# The Fermi level as an electrochemical potential

When electrons can pass between two bodies, equilibrium equalises one energy, the Fermi level $E_F$. This page derives that statement from the maximum of entropy, finds $E_F$ for a nondegenerate electron gas, and obtains the potential step between two materials. The last section applies the result to a contact between a metal and silicon.

## 1. Premises and conventions

**Signs.** $q>0$ is the elementary charge, so an electron carries $-q$. $k$ is Boltzmann's constant, $h$ is Planck's constant, and $\ln$ is the natural logarithm.

**Subsystems.** The whole system is isolated and rigid. It is divided into small cells of fixed volume, each large enough to hold many electrons. Within a cell, the conduction band, the valence band, the dopants and the lattice count as separate subsystems, and a metal cell counts as one. Subsystem $i$ has $N_i$ electrons, energy $U_i$ and entropy $S_i(U_i,N_i)$, and the entropies add. Energy can pass between all subsystems. Electrons can pass between all those that hold them.

**Electrostatic energy.** Subsystem $i$ has $Z_i$ fixed positive elementary charges assigned to it, so its net charge is $Q_i=q(Z_i-N_i)$. With a linear dielectric response that does not depend on temperature, the energy of the macroscopic charges is

$$W=\frac12\sum_{i,j}P_{ij}Q_iQ_j,\qquad P_{ij}=P_{ji},\qquad \phi_i=\sum_jP_{ij}Q_j .$$

Here $\phi_i$ is the electrostatic potential at subsystem $i$, with its zero at infinity. Subsystems in the same cell share the same $\phi$. A body that is neutral in every cell, and stands alone, has $\phi=0$ throughout.

**Band edge and vacuum level.** An electron at rest in vacuum at potential $\phi$ has energy $-q\phi$, called the local vacuum level. The electron affinity $\chi$ is the energy needed to take an electron from the conduction-band edge of an isolated body, neutral in every cell, to rest outside it. All bare surfaces of a body are taken to have the same dipole, which is counted in $\chi$. The band edge therefore lies at

$$E_c(x)=-q\phi(x)-\chi(x).$$

The part $-\chi$ belongs to the energy $U_i$, and the part $-q\phi$ comes from $W$. No energy is counted twice.

## 2. Maximum entropy makes one level uniform

For each subsystem, temperature and chemical potential are defined by

$$\frac1{T_i}=\left(\frac{\partial S_i}{\partial U_i}\right)_{N_i},\qquad -\frac{\mu_i}{T_i}=\left(\frac{\partial S_i}{\partial N_i}\right)_{U_i}.$$

The volumes are fixed, so the total entropy changes by

$$dS=\sum_i\frac{dU_i-\mu_i\,dN_i}{T_i}.$$

Isolation imposes two constraints:

$$\sum_iU_i+W=\text{constant},\qquad \sum_iN_i=\text{constant}.$$

**Step 1: exchange of energy.** Move an energy $\delta$ from subsystem $j$ to subsystem $i$ without moving electrons. Then $W$ is unchanged and

$$dS=\delta\left(\frac1{T_i}-\frac1{T_j}\right).$$

Since $\delta$ may have either sign, a maximum requires $T_i=T_j$. All subsystems share one temperature $T$.

**Step 2: the electrostatic cost of an electron.** Because $\partial Q_i/\partial N_i=-q$ and $P_{ij}$ is symmetric,

$$\frac{\partial W}{\partial N_i}=-q\sum_jP_{ij}Q_j=-q\phi_i .$$

The factor $\frac12$ in $W$ has cancelled, since $Q_i$ occurs in both places of the double sum.

**Step 3: exchange of electrons.** With a common temperature, energy conservation gives $\sum_i dU_i=-dW=\sum_i q\phi_i\,dN_i$. Hence

$$dS=-\frac1T\sum_i(\mu_i-q\phi_i)\,dN_i .$$

Move $\nu$ electrons, with $\nu$ small compared with the numbers present, from $j$ to $i$:

$$dS=-\frac{\nu}{T}\Big[(\mu_i-q\phi_i)-(\mu_j-q\phi_j)\Big].$$

Both signs of $\nu$ are allowed, so the bracket vanishes at the maximum. The quantity

$$\boxed{E_F=\mu_i-q\phi_i}$$

has the same value in every subsystem that exchanges electrons. It is the electrochemical potential: a chemical part $\mu$ plus an electrostatic part $-q\phi$. Out of equilibrium, at a common temperature, the same expression for $dS$ shows that entropy rises when electrons move from the higher to the lower value of $\mu-q\phi$.

**Step 4: the free-energy form.** Let $F_i=U_i-TS_i$. From the definitions of $T$ and $\mu_i$, $dF_i=-S_i\,dT+\mu_i\,dN_i$. The total free energy is $F=\sum_iF_i+W$, and therefore

$$\left(\frac{\partial F}{\partial N_i}\right)_{T}=\mu_i-q\phi_i=E_F .$$

In equilibrium this derivative is the same for every $i$. Adding $dN$ electrons thus changes $F$ by $E_F\,dN$ however they are shared out, which is the meaning of $E_F=\partial F/\partial N$ at fixed temperature and volume.

## 3. Chemical potential of a nondegenerate electron gas

Consider $N$ conduction electrons in a cell of volume $V$, with density $n=N/V$. The band is parabolic, with kinetic energy $p^2/2m$ above its edge, and the factor 2 below counts spin. For $M$ equivalent ellipsoidal valleys with principal masses $m_1,m_2,m_3$, the Gaussian integral factorises and the same formulas hold with $m^{3/2}=M\sqrt{m_1m_2m_3}$.

**Step 1: one electron.** Apart from the factor $e^{\chi/kT}$ due to the band edge, the one-electron partition function is

$$z=\frac{2V}{h^3}\int_0^\infty4\pi p^2e^{-p^2/2mkT}\,dp=\frac{2V}{h^3}(2\pi mkT)^{3/2}=VN_c,$$

which defines the effective density of states

$$N_c=2\left(\frac{2\pi mkT}{h^2}\right)^{3/2}.$$

**Step 2: many electrons.** The gas is nondegenerate: the mean occupation of every orbital is much smaller than one. Configurations with two electrons in one orbital are then neglected, and the electrons are treated as independent apart from the mean potential $\phi$. Each set of $N$ different orbitals occurs $N!$ times in the product $z^N$, so the partition function is $e^{N\chi/kT}z^N/N!$. With Stirling's formula $\ln N!\simeq N\ln N-N$ for large $N$,

$$F_{\rm gas}=-N\chi-kT\left[N\ln\frac{N_cV}{N}+N\right].$$

**Step 3: the derivative.** Differentiating the bracket gives $\ln(N_cV/N)-1+1$. The last two terms cancel, and

$$\mu=\left(\frac{\partial F_{\rm gas}}{\partial N}\right)_{T,V}=-\chi+kT\ln\frac{n}{N_c}.$$

**Step 4: the link with entropy.** Let $\chi$ and $m$ be independent of temperature for this step. Since $N_c\propto T^{3/2}$,

$$S=-\left(\frac{\partial F_{\rm gas}}{\partial T}\right)_{N,V}=Nk\left[\ln\frac{N_c}{n}+\frac52\right].$$

This is the Sackur–Tetrode entropy with two spin states. The energy is $U=F_{\rm gas}+TS=-N\chi+\frac32NkT$, so $T=2(U+N\chi)/(3Nk)$. Inserting this temperature makes $S$ a function of $U$ and $N$. Its derivative at fixed $U$ is

$$\left(\frac{\partial S}{\partial N}\right)_U=k\ln\frac{N_c}{n}+\frac{\chi}{T}=-\frac{\mu}{T},$$

as the definition in section 2 requires. The free-energy route and the entropy route give the same $\mu$.

**Step 5: the Fermi level.** Adding the electrostatic part gives

$$\boxed{E_F=-q\phi(x)-\chi(x)+kT\ln\frac{n(x)}{N_c(x)}}$$

or, equivalently, $n=N_c\,e^{(E_F-E_c)/kT}$.

## 4. A bound on the nondegenerate formula

Fermi–Dirac statistics for independent electrons allows the approximation to be bounded. Let $\eta=(E_F-E_c)/kT$ and $\varepsilon=p^2/2mkT$. The change of variable from $p$ to $\varepsilon$ gives

$$\frac n{N_c}=\frac2{\sqrt\pi}\int_0^\infty\frac{\sqrt\varepsilon\,d\varepsilon}{e^{\varepsilon-\eta}+1}.$$

With $y=e^{\eta-\varepsilon}>0$, the occupation is $y/(1+y)$. It is smaller than $y$, and it exceeds $y-y^2$ by $y^3/(1+y)$. Integrating both bounds gives

$$e^\eta-\frac{e^{2\eta}}{2^{3/2}}<\frac n{N_c}<e^\eta .$$

The formula $n=N_ce^\eta$ is therefore too high by a fraction of itself smaller than $e^\eta/2^{3/2}$.

The plot below shows $n/N_c$ from the Fermi–Dirac integral between its two bounds, as a function of $\eta$. The three curves merge when the Fermi level lies several $kT$ below the band edge and separate as it approaches the edge. At $\eta=0$ the nondegenerate formula gives 1, whereas the integral gives 0.765.

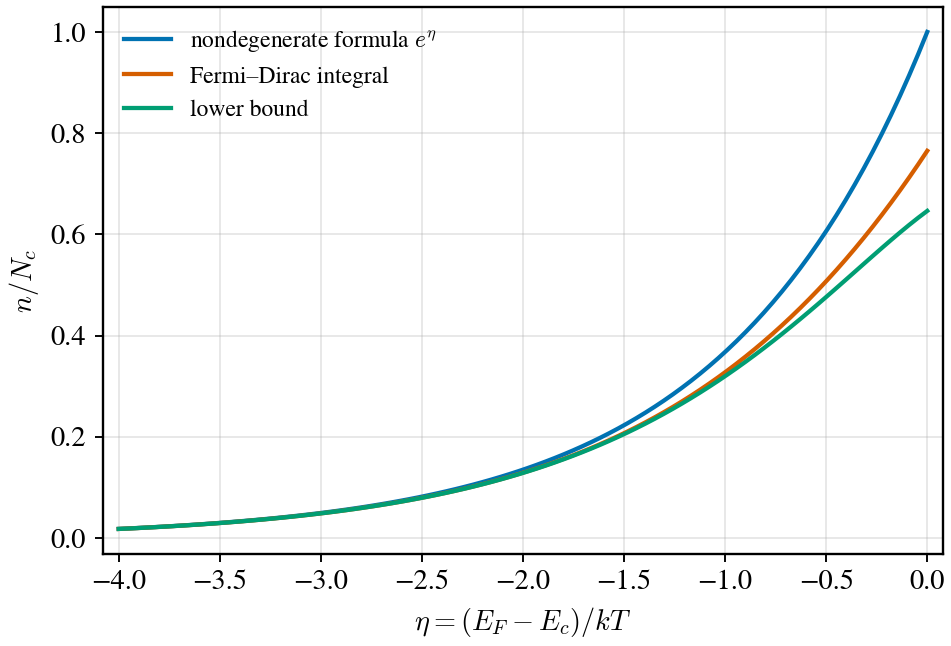

## 5. The potential step between two materials

**Two nondegenerate regions.** Let regions 1 and 2 exchange electrons at temperature $T$. Equality of their Fermi levels reads

$$-q\phi_1-\chi_1+kT\ln\frac{n_1}{N_{c1}}=-q\phi_2-\chi_2+kT\ln\frac{n_2}{N_{c2}}.$$

Collecting the potentials on the left gives

$$\boxed{q(\phi_2-\phi_1)=kT\ln\frac{n_2N_{c1}}{n_1N_{c2}}-(\chi_2-\chi_1)}$$

The densities in this equation are those at the two places where the potentials are taken.

**Work functions.** The work function $\Phi$ of a neutral, isolated body is the vacuum level just outside it minus its Fermi level. If it is neutral in every cell, it has $\phi=0$, so $\Phi=-\mu$. This holds for a metal too, although its electrons do not obey the nondegenerate formula. For a nondegenerate semiconductor whose bands are flat up to the surface,

$$\Phi_s=\chi+kT\ln\frac{N_c}{n}.$$

**Metal and semiconductor.** Let both bodies be neutral in every cell before contact, and thick enough to keep a neutral interior after it. Local equilibrium in a neutral cell of given composition and temperature fixes $\mu$, so the interiors retain $\mu_m=-\Phi_m$ and $\mu_s=-\Phi_s$. Uniformity of $E_F$ then requires

$$-q\phi_m-\Phi_m=-q\phi_s-\Phi_s,\qquad\text{hence}\qquad \phi_s-\phi_m=\frac{\Phi_m-\Phi_s}{q}.$$

This is the contact potential between the two interiors. It does not depend on how the potential varies between them.

**Density at the interface.** A further premise locates the drop: the potential is continuous at the interface, and the metal is at $\phi_m$ up to its surface. The first silicon cell then has $\phi=\phi_m$. Setting its Fermi level equal to that of the metal gives

$$n_{\rm int}=N_c\,e^{-(\Phi_m-\chi)/kT}.$$

In the neutral interior, $n_s=N_c\,e^{-(\Phi_s-\chi)/kT}$. The boxed step formula, with equal $\chi$ and $N_c$ on both sides, yields

$$q(\phi_s-\phi_m)=kT\ln\frac{n_s}{n_{\rm int}}=\Phi_m-\Phi_s .$$

Counting carriers and comparing work functions thus give the same step.

## 6. Illustration: a metal on silicon

The silicon work function is a compiled value for polycrystalline material, with no temperature stated. It is assumed here to apply at the chosen temperature and to a piece with flat bands before contact. The metal is a model metal.

| Quantity | Value | Origin |
|---|---|---|
| Temperature $T$ | 300 K | given |
| Silicon work function $\Phi_s$ | 4.82 eV | compiled, Tran 2019 |
| Silicon band gap | 1.12 eV | compiled, Wing 2021 |
| Metal work function $\Phi_m$ | 4.3 eV | assumed |
| Electron affinity $\chi$ | 4.05 eV | assumed |
| Density-of-states mass $m/m_e$ | 1.1 | assumed |

**Contact potential.** The work functions give

$$\phi_s-\phi_m=\frac{\Phi_m-\Phi_s}{q}=$$ −0.520 V.

The silicon interior is at the lower potential. The sign follows from section 2: before contact the Fermi level of the metal, $-\Phi_m$, lies above that of silicon, $-\Phi_s$. Entropy rises as electrons enter the silicon, and their charge lowers its potential until the levels agree.

**Carrier densities.** The thermal energy $kT$ is 25.9 meV, and the assumed mass gives $N_c$ = 2.90 × 10¹⁹ cm⁻³. In the silicon interior the Fermi level lies $\Phi_s-\chi$ = 0.770 eV below the conduction-band edge. This is less than the band gap, so the level lies within the gap, 0.350 eV above the valence-band edge. The model's conduction-electron densities are

- in the neutral interior, $n_s$ = 3.36 × 10⁶ cm⁻³;
- at the interface, $n_{\rm int}$ = 1.83 × 10¹⁵ cm⁻³.

The bound of section 4 is $e^\eta/2^{3/2}$ = 2.2 × 10⁻⁵ at the interface. It is smaller still in the interior, where $\eta$ is lower. Both places therefore satisfy the nondegenerate premise.

**The same step from the carriers.** Inserting the two densities gives

$$\phi_s-\phi_m=\frac{kT}{q}\ln\frac{n_s}{n_{\rm int}}=$$ −0.520 V,

in agreement with the difference of the work functions. The assumed affinity and mass affect the individual densities but cancel from this step. The assumed metal work function remains in it, so the contact potential is that of the model metal on silicon.